# Mode oscillator strengths, infrared permittivity and their sum rule

**Premises and conventions.** An insulating crystal has $N$ atoms of masses $M_\kappa$ in a neutral cell of volume $\Omega$. The indices $a,b,c,d$ are Cartesian.

- The nuclei are classical. Their displacements $u_{\kappa b}$ are small and the same in every cell (long-wavelength limit).
- The electrons follow the nuclei and the field instantaneously, so the coefficients in (1) are real and independent of frequency.
- $\mathbf E$ is the macroscopic field inside the crystal. The time dependence is $e^{-i\omega t}$.
- Units are SI: $\varepsilon_0$ is the vacuum permittivity, and every other $\varepsilon$ is relative. The Gaussian formulas for $\varepsilon$ follow from $1/\varepsilon_0\to4\pi$.

The polarization is counted from that of the undisplaced crystal at zero field. To second order the electric enthalpy per cell is

$$
\mathcal F=\frac12\sum_{\kappa b,\kappa'c}\Phi_{\kappa b,\kappa'c}u_{\kappa b}u_{\kappa'c}-\sum_{\kappa,ab}E_aZ^*_{\kappa,ab}u_{\kappa b}-\frac{\varepsilon_0\Omega}{2}\sum_{ab}(\varepsilon^\infty_{ab}-\delta_{ab})E_aE_b .\tag{1}
$$

Here $\Phi$ is the symmetric force-constant matrix at $\mathbf E=0$. The crystal is taken to be stable: the first term is positive for every displacement other than a rigid translation.

## Problem 1. Born charges and neutrality

Obtain the forces and the polarization from (1). What does a rigid translation imply for $\Phi$ and $Z^*$?

**Solution.** Differentiate, with $F_{\kappa b}=-\partial\mathcal F/\partial u_{\kappa b}$ and $P_a=-\Omega^{-1}\partial\mathcal F/\partial E_a$:

$$
F_{\kappa b}=-\sum_{\kappa'c}\Phi_{\kappa b,\kappa'c}u_{\kappa'c}+\sum_aZ^*_{\kappa,ab}E_a ,\tag{2}
$$

$$
P_a=\frac1\Omega\sum_{\kappa b}Z^*_{\kappa,ab}u_{\kappa b}+\varepsilon_0\sum_b(\varepsilon^\infty_{ab}-\delta_{ab})E_b .\tag{3}
$$

Thus $\varepsilon^\infty$ is the permittivity at clamped nuclei. The Born charge $Z^*_{\kappa,ab}$, a mixed second derivative with the dimension of charge, has two readings: dipole per displacement at zero field, and force per field at zero displacement. Its first index belongs to the field and its second to the displacement.

Shift all atoms by $\mathbf t$ at $\mathbf E=0$. The electrons move rigidly with the nuclei, so no force arises. The dipole per cell changes by $\mathbf t$ times the charge of the cell, which is zero. Hence

$$
\sum_{\kappa'}\Phi_{\kappa b,\kappa'c}=0,\qquad \sum_\kappa Z^*_{\kappa,ab}=0 .\tag{4}
$$

The second relation is the neutrality condition.

## Problem 2. Normal modes

Define the modes at zero field by $\sum_{\kappa'c}\Phi_{\kappa b,\kappa'c}U_m(\kappa'c)=\omega_m^2M_\kappa U_m(\kappa b)$. Find their orthogonality and completeness relations, and the acoustic modes.

**Solution.** The vectors $\sqrt{M_\kappa}\,U_m(\kappa b)$ are eigenvectors of the real symmetric matrix $\Phi_{\kappa b,\kappa'c}/\sqrt{M_\kappa M_{\kappa'}}$. Choose them real and orthonormal. They are then the columns of an orthogonal $3N\times3N$ matrix, whose rows are orthonormal too:

$$
\sum_{\kappa b}M_\kappa U_m(\kappa b)U_n(\kappa b)=\delta_{mn},\tag{5}
$$

$$
\sum_{m=1}^{3N}U_m(\kappa c)U_m(\kappa'd)=\frac{\delta_{\kappa\kappa'}\delta_{cd}}{M_\kappa}.\tag{6}
$$

By (4) the three translations have zero frequency. Normalized by (5), the one along $c$ is $U_c(\kappa b)=\delta_{bc}/\sqrt{M_{\rm tot}}$, with $M_{\rm tot}=\sum_\kappa M_\kappa$. These are the acoustic modes. By stability the other $3N-3$ modes, the optic ones, have $\omega_m^2>0$.

## Problem 3. The infrared permittivity

Drive the lattice with a field of frequency $\omega\ne\omega_m$ and find $\varepsilon_{ab}(\omega)$.

**Solution.** Insert $u_{\kappa b}=\sum_nQ_nU_n(\kappa b)$ into $M_\kappa\ddot u_{\kappa b}=F_{\kappa b}$. Multiply by $U_m(\kappa b)$, sum over $\kappa b$ and use (5):

$$
\ddot Q_m+\omega_m^2Q_m=\sum_bp_{mb}E_b,\qquad p_{ma}=\sum_{\kappa b}Z^*_{\kappa,ab}U_m(\kappa b).\tag{7}
$$

The driven amplitude is $Q_m=\mathbf p_m\cdot\mathbf E/(\omega_m^2-\omega^2)$. The same vector $\mathbf p_m$ appears in the first term of (3), which equals $\Omega^{-1}\sum_mp_{ma}Q_m$. With $D_a=\varepsilon_0E_a+P_a=\varepsilon_0\sum_b\varepsilon_{ab}E_b$,

$$
\boxed{\varepsilon_{ab}(\omega)=\varepsilon^\infty_{ab}+\frac1{\varepsilon_0\Omega}\sum_m\frac{S_{m,ab}}{\omega_m^2-\omega^2},\qquad S_{m,ab}=p_{ma}p_{mb}.}\tag{8}
$$

The oscillator strength $S_m$ is a symmetric, positive semidefinite tensor of dimension charge$^2$/mass. It does not depend on the sign of $U_m$. An orthogonal mixing of degenerate modes leaves the sum of their strengths unchanged. A mode is called infrared active if $\mathbf p_m\ne0$.

## Problem 4. The sum rule

Sum $S_{m,ab}$ over all modes and find the acoustic share. Check the result on a cubic crystal with two atoms of isotropic charges $\pm Z$.

**Solution.** Write out both factors $p$:

$$
\sum_mS_{m,ab}=\sum_{\kappa c,\kappa'd}Z^*_{\kappa,ac}Z^*_{\kappa',bd}\sum_mU_m(\kappa c)U_m(\kappa'd).
$$

Completeness (6) collapses the double sum:

$$
\boxed{\sum_{m=1}^{3N}S_{m,ab}=\sum_{\kappa,c}\frac{Z^*_{\kappa,ac}Z^*_{\kappa,bc}}{M_\kappa}.}\tag{9}
$$

The right side does not contain $\Phi$. The force constants distribute the strength among the modes, while the charges and masses fix its total.

Put $Y_{ac}=\sum_\kappa Z^*_{\kappa,ac}$. The translation along $c$ has $p_{ca}=Y_{ac}/\sqrt{M_{\rm tot}}$, so

$$
\sum_{\rm acoustic}S_{m,ab}=\frac1{M_{\rm tot}}\sum_cY_{ac}Y_{bc}.
$$

The trace of this tensor is a sum of squares, so the acoustic share vanishes if and only if $Y=0$. A nonzero $Y$ would put a term proportional to $-1/\omega^2$ into (8). With neutrality (4), the optic modes exhaust (9) and the static permittivity is finite.

For two atoms let $1/\mu=1/M_1+1/M_2$. The optic mode along $x$, orthogonal to the translation and normalized by (5), has components $\sqrt\mu/M_1$ and $-\sqrt\mu/M_2$. Then $p_x=Z/\sqrt\mu$ and $S_{xx}=Z^2/M_1+Z^2/M_2$, as (9) requires.

## Problem 5. The sum rule as an absorption integral

Add a friction term $\gamma_m\dot Q_m$, with constant $\gamma_m>0$, to the left side of (7) for each optic mode. Evaluate $\int_0^\infty\omega\,\mathrm{Im}\,\varepsilon_{ab}\,d\omega$ at constant $\varepsilon^\infty$.

**Solution.** Each factor $1/(\omega_m^2-\omega^2)$ in (8) becomes

$$
g_m(\omega)=\frac1{\omega_m^2-\omega^2-i\gamma_m\omega}.
$$

Its poles, $-i\gamma_m/2\pm\sqrt{\omega_m^2-\gamma_m^2/4}$, lie in the lower half plane. Integrate $\omega g_m$ along the real axis and close the contour with a large upper semicircle. There $\omega g_m\to-1/\omega$, so the arc gives $-i\pi$. By Cauchy's theorem the real axis gives $+i\pi$. Since $\omega\,\mathrm{Im}\,g_m$ is even, its integral over positive frequencies is $\pi/2$. With (9),

$$
\int_0^\infty\omega\,\mathrm{Im}\,\varepsilon_{ab}(\omega)\,d\omega=\frac{\pi}{2\varepsilon_0\Omega}\sum_{\kappa,c}\frac{Z^*_{\kappa,ac}Z^*_{\kappa,bc}}{M_\kappa}.\tag{10}
$$

The integral is independent of both the frequencies and the damping. From here on $\gamma_m=0$ again.

## Problem 6. Cubic crystals and longitudinal modes

Specialize (8) to a cubic crystal. Find the longitudinal frequencies, and bound the lowest transverse and the highest longitudinal frequency by the sum rule.

**Solution.** Now $\varepsilon^\infty_{ab}=\varepsilon_\infty\delta_{ab}$, and the active modes form triplets that transform as a vector. Choose the three partners with $\mathbf p$ along $x$, $y$ and $z$, each of length $p_m$. A triplet then contributes $S_m\delta_{ab}$, with $S_m=p_m^2$. Let $m=1,\dots,n$ label the active triplets in order of rising frequency, and define

$$
\omega_p^2=\frac1{\varepsilon_0\Omega}\sum_mS_m,\qquad \Delta\varepsilon_m=\frac{S_m}{\varepsilon_0\Omega\,\omega_m^2}.\tag{11}
$$

The static permittivity is $\varepsilon_s=\varepsilon_\infty+\sum_m\Delta\varepsilon_m$.

Take the field to be electrostatic, hence parallel to the wave vector. A transverse wave then has $\mathbf E=0$ and frequency $\omega_m$. A longitudinal wave along $x$ without free charge has $D_x=0$, so $E_x=-\sum_mp_mQ_m/(\varepsilon_0\varepsilon_\infty\Omega)$. By (7), the squared longitudinal frequencies $\omega_{Lm}^2$ are the eigenvalues of

$$
L_{mm'}=\omega_m^2\delta_{mm'}+\frac{p_mp_{m'}}{\varepsilon_0\varepsilon_\infty\Omega}.\tag{12}
$$

The second term has rank one. The matrix determinant lemma therefore gives $\det(L-\omega^2)=\prod_m(\omega_m^2-\omega^2)\,\varepsilon(\omega)/\varepsilon_\infty$, or

$$
\frac{\varepsilon(\omega)}{\varepsilon_\infty}=\prod_{m=1}^n\frac{\omega_{Lm}^2-\omega^2}{\omega_m^2-\omega^2}.\tag{13}
$$

At $\omega=0$ this is the Lyddane–Sachs–Teller relation. The trace of (12) gives the sum rule in terms of frequencies:

$$
\sum_m(\omega_{Lm}^2-\omega_m^2)=\frac{\omega_p^2}{\varepsilon_\infty}.\tag{14}
$$

For the first bound, $\omega_m\ge\omega_1$ in (11) gives $\varepsilon_s-\varepsilon_\infty\le\omega_p^2/\omega_1^2$. For the second, the largest eigenvalue of $L$ is at least its Rayleigh quotient for the vector $(p_m)$, which is $\sum S_m\omega_m^2/\sum S_m+\omega_p^2/\varepsilon_\infty$. Hence

$$
\omega_1\le\frac{\omega_p}{\sqrt{\varepsilon_s-\varepsilon_\infty}},\qquad \omega_{Ln}>\frac{\omega_p}{\sqrt{\varepsilon_\infty}}.\tag{15}
$$

## Problem 7. The modes of cubic SrTiO₃

In units of the lattice constant, the cubic perovskite cell has Sr at $(0,0,0)$, Ti at $(\frac12,\frac12,\frac12)$ and O at $(0,\frac12,\frac12)$, $(\frac12,0,\frac12)$, $(\frac12,\frac12,0)$. Classify the 15 modes and write out (9).

**Solution.** The mirror $x\to-x$ maps each sublattice onto itself. It reverses $x$ components and keeps the others, and the mirrors in $y$ and $z$ act likewise. So (1) does not couple different axes, and each $Z^*_\kappa$ is diagonal. The threefold axis makes the three $5\times5$ blocks equivalent.

Take motion along $x$. The oxygen at $(0,\frac12,\frac12)$, called O$_\parallel$, moves along its Ti–O bonds. The other two, called O$_\perp$, move across theirs. The mirror $y\leftrightarrow z$ exchanges them, so they have the same charge $Z_\perp$, and the block splits in two:

- One odd pattern, with the two O$_\perp$ moving oppositely. It transforms as $x(y^2-z^2)$, species $T_{2u}$, and has $p=0$.
- Four even patterns, with the two O$_\perp$ moving together. They transform as $x$, species $T_{1u}$. One is the translation.

Three optic $T_{1u}$ triplets remain to share the strength. Neutrality and the sum rule read

$$
Z_{\rm Sr}+Z_{\rm Ti}+Z_\parallel+2Z_\perp=0,\qquad
S_1+S_2+S_3=\frac{Z_{\rm Sr}^2}{M_{\rm Sr}}+\frac{Z_{\rm Ti}^2}{M_{\rm Ti}}+\frac{Z_\parallel^2+2Z_\perp^2}{M_{\rm O}}.\tag{16}
$$

## Problem 8. Total strength and frequency bounds

Compiled values for SrTiO₃ are a lattice constant of 3.905 Å (Zhang 2017) and $\varepsilon_s$ = 310 (Hong 2013), both at room temperature, and $\varepsilon_\infty$ = 5.2 (Pishtshev 2010, temperature not stated). Treat them as the parameters of one harmonic model crystal. The masses of Sr, Ti and O are 87.62, 47.867 and 15.999 amu.

Assume the model charges $Z_{\rm Sr}/e$ = 2.5, $Z_{\rm Ti}/e$ = 7.0 and $Z_\parallel/e$ = −5.5, where $e$ is the elementary charge. All results below rest on these and belong to the model. Evaluate (16) and (15), quoting frequencies as wavenumbers, $\omega/2\pi$ divided by the speed of light.

**Solution.** Neutrality gives $Z_\perp/e$ = -2.0. In units of $e^2$/amu, the three terms of (16) are 0.071 for Sr, 1.024 for Ti and 2.391 for oxygen. The total is 3.486, of which oxygen supplies 69%.

With $\Omega$ = 59.5 Å³, (11) gives $\omega_p$ = 1697 cm⁻¹. For any stable force constants that reproduce $\varepsilon_s$, (15) then places $\omega_1$ at or below 97.2 cm⁻¹, and the highest longitudinal frequency above 744 cm⁻¹.

## Problem 9. Force constants from the static permittivity

For the even patterns use the relative displacements $d_1=u_{\rm Ti}-u_{\rm Sr}$, $d_2=u_{\rm Sr}-u_\perp$ and $d_3=u_\perp-u_\parallel$. Their sum is $s=u_{\rm Ti}-u_\parallel$. Take the elastic energy per cell to be

$$
V=\frac12\sum_{j=1}^3K_jd_j^2+\frac12ks^2,
$$

with assumed couplings $K_1$ = 40 N/m, $K_2$ = 40 N/m and $K_3$ = 180 N/m. Fix the Ti–O$_\parallel$ coupling $k$ from $\varepsilon_s$, and check stability.

**Solution.** By neutrality the dipole per cell is $\sum_jq_jd_j$, with $q_1=Z_{\rm Ti}$, $q_2=Z_{\rm Ti}+Z_{\rm Sr}$ and $q_3=-Z_\parallel$. In a static field, equilibrium requires $K_jd_j+ks=q_jE$.

Define $A_r=\sum_jq_j^r/K_j$ for $r=0,1,2$. Dividing the equilibrium condition by $K_j$ and summing gives $s=A_1E/(1+kA_0)$. The dipole is $A_2E-kA_1s$, so

$$
\varepsilon_0\Omega(\varepsilon_s-\varepsilon_\infty)=A_2-\frac{kA_1^2}{1+kA_0}.\tag{17}
$$

With $G=A_2-\varepsilon_0\Omega(\varepsilon_s-\varepsilon_\infty)$, the solution is $k=G/(A_1^2-A_0G)$. This gives $k$ = −7.65 N/m, a negative coupling.

The Cauchy–Schwarz inequality gives $s^2\le A_0\sum_jK_jd_j^2$, with equality for $d_j\propto1/K_j$. So $V$ is positive definite if and only if $1+kA_0>0$. Here $1+kA_0$ = 0.575, and the $T_{1u}$ modes are stable.

## Problem 10. The three T₁ᵤ modes

Find the frequencies, patterns and strengths of the model, and verify the sum rule. Then set $k=0$ and see what changes.

**Solution.** Order the coordinates as $(u_{\rm Sr},u_{\rm Ti},u_\parallel,u_\perp)$. The last one moves two atoms, so the masses are $(M_{\rm Sr},M_{\rm Ti},M_{\rm O},2M_{\rm O})$ and the charges $(Z_{\rm Sr},Z_{\rm Ti},Z_\parallel,2Z_\perp)$. The second derivatives of $V$ are

$$
\Phi=\begin{pmatrix}K_1+K_2&-K_1&0&-K_2\\-K_1&K_1+k&-k&0\\0&-k&K_3+k&-K_3\\-K_2&0&-K_3&K_2+K_3\end{pmatrix}.
$$

Diagonalize as in Problem 2. One mode is the translation, with $p=0$. The other three have the following $U_m$, in amu$^{-1/2}$, with signs chosen to make $p_m>0$:

| $m$ | Sr | Ti | O$_\parallel$ | O$_\perp$ |
|---|---|---|---|---|
| 1 | 0.002 | 0.101 | -0.113 | -0.099 |
| 2 | 0.077 | -0.073 | -0.076 | -0.064 |
| 3 | -0.003 | -0.002 | -0.196 | 0.109 |

In mode 1, Ti moves against all the oxygens, so their dipoles add. In mode 2, Ti and the oxygens move together against Sr, and their dipoles partly cancel. In mode 3, O$_\parallel$ moves against O$_\perp$, and the oxygen dipoles partly cancel. Equations (7), (11) and (12) give:

| $m$ | $\omega_m$ (cm⁻¹) | $S_m$ ($e^2$/amu) | $\Delta\varepsilon_m$ | $\omega_{Lm}$ (cm⁻¹) |
|---|---|---|---|---|
| 1 | 90.4 | 2.971 | 300.1 | 168.4 |
| 2 | 171.1 | 0.126 | 3.6 | 485.9 |
| 3 | 537.6 | 0.389 | 1.1 | 784.8 |
| sum | | 3.486 | 304.8 | |

The strengths add up to the total of Problem 8, which was found without any force constant. The $\Delta\varepsilon_m$ add up to the fitted $\varepsilon_s-\varepsilon_\infty$. The frequencies obey (14) and both bounds (15). Mode 1 holds 85.2% of the strength. The weight $1/\omega_m^2$ raises its share of $\varepsilon_s-\varepsilon_\infty$ to 98.5%.

With $k=0$, $\omega_1$ rises to 118.2 cm⁻¹ and, by (17), $\varepsilon_s$ falls to 183. The strengths become 2.922, 0.132 and 0.432 $e^2$/amu. Their sum is still 3.486 $e^2$/amu, as (9) requires.

The static permittivity $\varepsilon_s$ is varied in the plot of the three strengths, with $k$ refitted from (17) at each point and the charges, masses, $K_j$, $\Omega$ and $\varepsilon_\infty$ held fixed. As $\varepsilon_s$ grows, mode 2 first gains strength at the expense of mode 3, until near $\varepsilon_s\approx$ 90 modes 1 and 2 exchange their patterns at an avoided crossing and most of the strength passes abruptly to mode 1. Through all of this the sum stays at 3.486 $e^2$/amu.

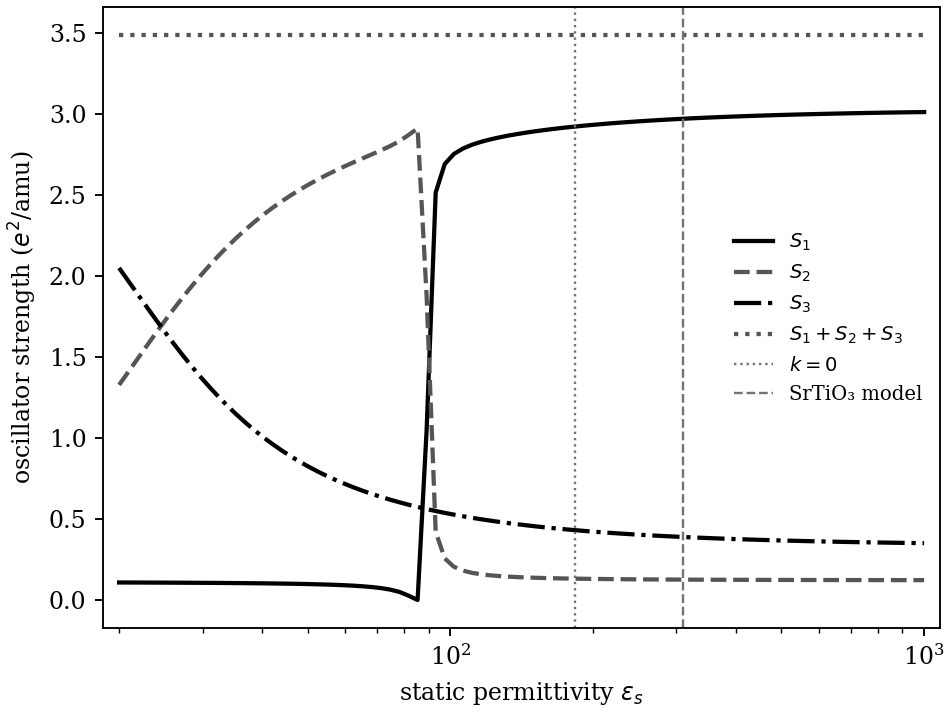

